# Prater relation and uniqueness in a non-isothermal pellet

## Premises and conventions

- Pellet: bounded, connected, smooth surface, any shape. Steady state.
- One reaction. $r\ge 0$: moles of reactant consumed per pellet volume and time. $\Delta H$: reaction enthalpy per mole of that reactant, constant, negative.
- Fluxes $-D_e\nabla C$ and $-\lambda\nabla T$, with uniform constants $D_e,\lambda$. Sensible heat carried by the diffusing species is left out of the model.
- Uniform surface values $C_s,T_s$.

Balances:
$$D_e\nabla^2C=r,\qquad \lambda\nabla^2T=-(-\Delta H)\,r .\tag{1}$$

**Result 1, any kinetics.**
$$T-T_s=\frac{(-\Delta H)D_e}{\lambda}(C_s-C),\qquad \beta=\frac{(-\Delta H)D_eC_s}{\lambda T_s}.\tag{2}$$
Since $C\ge0$, the rise is at most $\beta T_s$.

**Result 2, irreversible first order with Arrhenius constant.** Let $\gamma=E/(RT_s)$.

- $\eta>1$ occurs for some $\phi$ if and only if $\beta\gamma>1$.
- $\beta\gamma\le4(1+\beta)$ is sufficient for one steady state at every $\phi$.

**Scaled problem for Result 2.** Let $u=1-C/C_s$, lengths in units of $L$, $\phi^2=L^2k(T_s)/D_e$. By (2), $T/T_s=1+\beta u$, so
$$-\nabla^2u=\phi^2g(u),\quad u=0\text{ on the surface},\quad g(u)=(1-u)\exp\frac{\beta\gamma u}{1+\beta u}.\tag{3}$$
The effectiveness factor is the mean rate over the rate at surface conditions: $\eta=\langle g(u)\rangle$, a volume average.

Two facts for every steady state with $C\ge0$, $\phi>0$:

- $0<u<1$ inside, by the strong maximum principle applied to $u$ and to $1-u$.
- The inward slope of $u$ at the surface is positive (Hopf lemma). Hence the ratio of two solutions lies between positive bounds.

## Derivation A: energy identities and comparison

**A1. Prater relation.** Let $\psi=\lambda T+(-\Delta H)D_eC$. Adding the balances (1) cancels $r$: $\nabla^2\psi=0$. On the surface $\psi=\psi_s$, a constant. Multiply by $\psi-\psi_s$ and integrate by parts:
$$\int|\nabla\psi|^2\,dV=0 .$$
So $\psi=\psi_s$ throughout, which is (2).

**A2. The bound $\beta T_s$ is approached.** Take first order and put $c=C/C_s$. As $\beta>0$, $\nabla^2c\ge\phi^2c$. In an inscribed ball of scaled radius $\rho$, compare with
$$v=\frac{\rho\sinh\phi r'}{r'\sinh\phi\rho},\qquad \nabla^2v=\phi^2v,\qquad v(\rho)=1,$$
where $r'$ is the distance from the ball's centre. Since $c\le1$ on the ball's surface, $c\le v$. At the centre $c\le\phi\rho/\sinh\phi\rho\to0$ as $\phi\to\infty$. The least upper bound of the rise over all $\phi$ is therefore $\beta T_s$.

**A3. Effectiveness above one.** Differentiate:
$$g'(u)=\left[\frac{\beta\gamma(1-u)}{(1+\beta u)^2}-1\right]\exp\frac{\beta\gamma u}{1+\beta u},\qquad g'(0)=\beta\gamma-1 .$$

- $\beta\gamma>1$: $g>1$ on some interval $0<u\le\delta$. Let $-\nabla^2w=1$ with $w=0$ on the surface, and let $g_m=\max g$ on $[0,1]$. Comparison gives $u\le\phi^2g_mw$. For small enough $\phi$, $u\le\delta$ everywhere, so $\eta>1$.
- $\beta\gamma\le1$: $g'<0$ for $0<u<1$. Hence $g(u)<g(0)=1$ and $\eta<1$.

**A4. Slope condition.** From (3),
$$\frac{d}{du}\ln\frac{g}{u}=\frac{\beta\gamma}{(1+\beta u)^2}-\frac1{u(1-u)} .$$
Expansion shows
$$(1+\beta u)^2-4(1+\beta)u(1-u)=[1-(2+\beta)u]^2\ge0 .$$
Therefore
$$\frac{d}{du}\ln\frac gu\le\frac{\beta\gamma-4(1+\beta)}{(1+\beta u)^2} .$$
If $\beta\gamma\le4(1+\beta)$, $g/u$ falls strictly. At equality its slope vanishes at the single point $u=1/(2+\beta)$.

**A5. Existence.** Extend $g$ by 1 for $u<0$ and by 0 for $u>1$. With $\Phi'=g$, the functional
$$J[u]=\int\left(\tfrac12|\nabla u|^2-\phi^2\Phi(u)\right)dV$$
has a minimiser among functions vanishing on the surface, because $g$ is bounded. It solves the extended equation. The maximum principle puts it in $0\le u\le1$, so it solves (3).

**A6. Uniqueness.** Let $u,v$ solve (3). Integration by parts gives
$$\int\left(-\frac{\nabla^2u}{u}+\frac{\nabla^2v}{v}\right)(u^2-v^2)\,dV
=\int\left(\left|\nabla u-\frac uv\nabla v\right|^2+\left|\nabla v-\frac vu\nabla u\right|^2\right)dV .$$
Surface terms vanish because $u/v$ and $v/u$ are bounded. The right side is $\ge0$. By (3) the left side is
$$\phi^2\int\left(\frac{g(u)}u-\frac{g(v)}v\right)(u^2-v^2)\,dV ,$$
which is negative unless $u=v$, since $g/u$ falls strictly. Hence $u=v$.

## Derivation B: Green functions and monotone iteration

**B1. Prater relation.** Let $G(\mathbf x,\mathbf x')>0$ be the Green function of $-\nabla^2$ in scaled lengths, zero on the surface. At a steady state $r$ is some function of position, whatever the kinetics. Both balances (1) are then linear:
$$C_s-C=\frac{L^2}{D_e}\int G\,r\,dV',\qquad T-T_s=\frac{(-\Delta H)L^2}{\lambda}\int G\,r\,dV' .$$
Eliminating the common integral gives (2).

**B2. The bound is approached.** Equation (3) becomes $u=\phi^2\int G\,g(u)\,dV'$. As $u\le1$ and $g(u)\ge1-u$,
$$\int G\,(1-u)\,dV'\le\frac1{\phi^2}\to0 .$$
The $G$-weighted mean of $1-u$ tends to zero, so the largest $u$ tends to 1 and the largest rise to $\beta T_s$.

**B3. Effectiveness above one.** Let $w=\int G\,dV'$. Boundedness of $g$ gives $u=O(\phi^2)$, then $u=\phi^2w+O(\phi^4)$. With $g=1+(\beta\gamma-1)u+O(u^2)$,
$$\eta=1+(\beta\gamma-1)\langle w\rangle\phi^2+O(\phi^4),\qquad\langle w\rangle>0 .\tag{4}$$
So $\beta\gamma>1$ gives $\eta>1$ at small $\phi$. Conversely, $\ln(1-u)<-u$ gives $\ln g<(\beta\gamma-1)u\le0$ for $\beta\gamma\le1$, hence $\eta<1$ at every $\phi>0$.

**B4. Slope condition.** Use
$$z=\frac{(1+\beta)u}{1+\beta u},$$
which rises from 0 to 1 with $u$. Then
$$\frac gu=(1+\beta)\frac{1-z}{z}e^{az},\quad a=\frac{\beta\gamma}{1+\beta},\qquad
\frac{d}{dz}\ln\frac gu=a-\frac1{z(1-z)} .$$
Since $z(1-z)\le1/4$, $g/u$ falls strictly if $a\le4$, that is, $\beta\gamma\le4(1+\beta)$.

**B5. Existence.** Choose $K>0$ so large that $h(u)=\phi^2g(u)+Ku$ increases on $[0,1]$. Let $G_K>0$ be the Green function of $-\nabla^2+K$, zero on the surface. Then (3) reads $u=\int G_Kh(u)\,dV'$. Iterate from $u_0=0$. The iterates increase, and stay below 1 because $h(1)=K$ and $\int G_KK\,dV'<1$ inside. Their limit solves (3).

**B6. Uniqueness.** Let $u,v$ be solutions and $t$ the largest number with $u\ge tv$ throughout; $t>0$ by the Hopf bound. Suppose $t<1$. As $h$ increases and $h(u)/u=\phi^2g(u)/u+K$ falls strictly,
$$h(u)\ge h(tv)>t\,h(v)\quad\text{inside}.$$
So $u-tv=\int G_K[h(u)-th(v)]\,dV'$ is positive inside and has positive inward slope at the surface. Then $u-tv\ge\varepsilon v$ for some $\varepsilon>0$, which contradicts the choice of $t$. Hence $u\ge v$. Exchanging $u$ and $v$ gives $u=v$.

## Worked case: methanation in a model Ni/alumina pellet

Reaction: $\mathrm{CO_2+4H_2\to CH_4+2H_2O}$, assumed irreversible and first order in $\mathrm{CO_2}$.

Surface: 550 K, 10 bar, $\mathrm{CO_2}$ mole fraction 0.15, the rest $\mathrm{H_2}$. Ideal gas: $C_s=$ 32.8 mol/m³.

Assumed model parameters:

| Quantity | Value |
|---|---|
| $-\Delta H$ | 160 kJ/mol |
| $D_e$ | 2 mm²/s |
| $\lambda$ | 0.2 W/(m K) |
| $E$ | 90 kJ/mol |

The effective diffusivity of $\mathrm{H_2}$ is assumed no smaller than $D_e$. Its concentration then falls by at most $4C_s$, less than its surface value, so hydrogen does not run out.

- Largest rise: $\beta T_s=$ 52.5 K; $\beta=$ 0.0954.
- $\gamma=$ 19.7; $\beta\gamma=$ 1.88; $4(1+\beta)=$ 4.38.

Thus $1<\beta\gamma<4(1+\beta)$: the model pellet can have $\eta>1$, yet has one steady state at every $\phi$.

$\gamma$ is plotted against $\beta$ for the two limits of Result 2, with the model pellet at $\beta=$ 0.0954, $\gamma=$ 19.7. The pellet lies between the curves, where $\eta>1$ occurs for some $\phi$ and the steady state is unique at every $\phi$. Above the upper curve the sufficient condition no longer guarantees uniqueness.

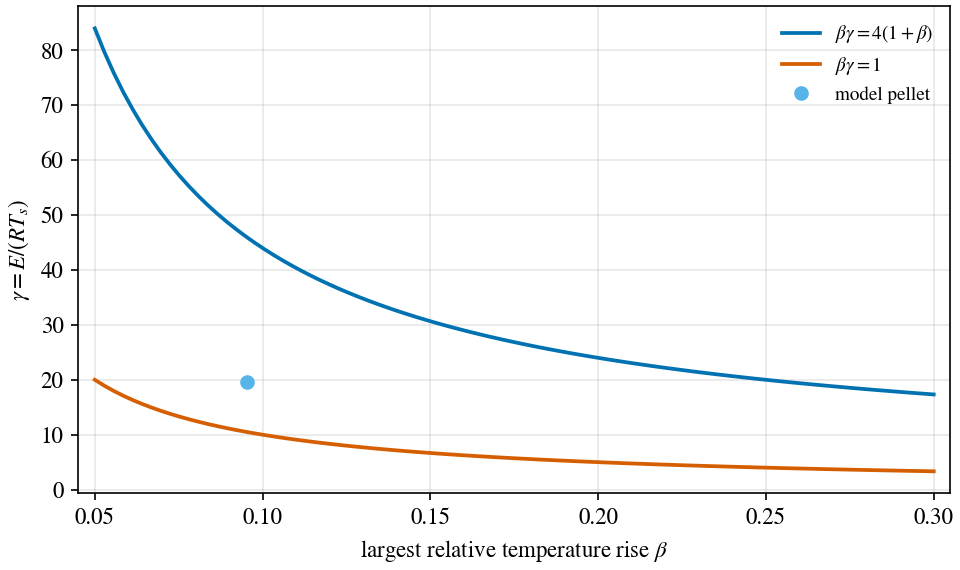

In kelvin, at this $T_s$ and $\gamma$: $\eta>1$ needs $\beta T_s>T_s/\gamma=$ 27.9 K. The uniqueness condition holds up to $\beta T_s=4T_s/(\gamma-4)=$ 140 K.

**Slab check.** Half-thickness $L$, both faces at surface values, centre value $u_c$. Multiply $u''=-\phi^2g$ by $u'$ and integrate from the centre; then set $u=u_c(1-s^2)$:
$$\phi=\sqrt{2u_c}\int_0^1\frac{ds}{\sqrt{I(s)}},\quad I(s)=\int_0^1g\big(u_c(1-s^2y)\big)dy,\quad \eta=\frac{\sqrt{2u_cI(1)}}{\phi}.$$
For $u_c=$ 0.5: $\phi=$ 0.905, $\eta=$ 1.19, above one. The centre is 26.2 K hotter than the faces.

## What each route assumes

**Both.** The premises listed at the start. Relation (2) needs no rate law; Result 2 needs irreversible first order, Arrhenius dependence, uniform activity and $\beta>0$. Both uniqueness proofs use the Hopf lemma, hence the smooth surface.

**A.** Gradients are square-integrable, so that integration by parts holds. Existence rests on a minimiser of $J$. No Green function is needed.

**B.** Positive Green functions exist for $-\nabla^2$ and $-\nabla^2+K$ with zero surface value. The rate function has a bounded slope on $[0,1]$, so that a finite $K$ makes $h$ increase. No energy functional is needed.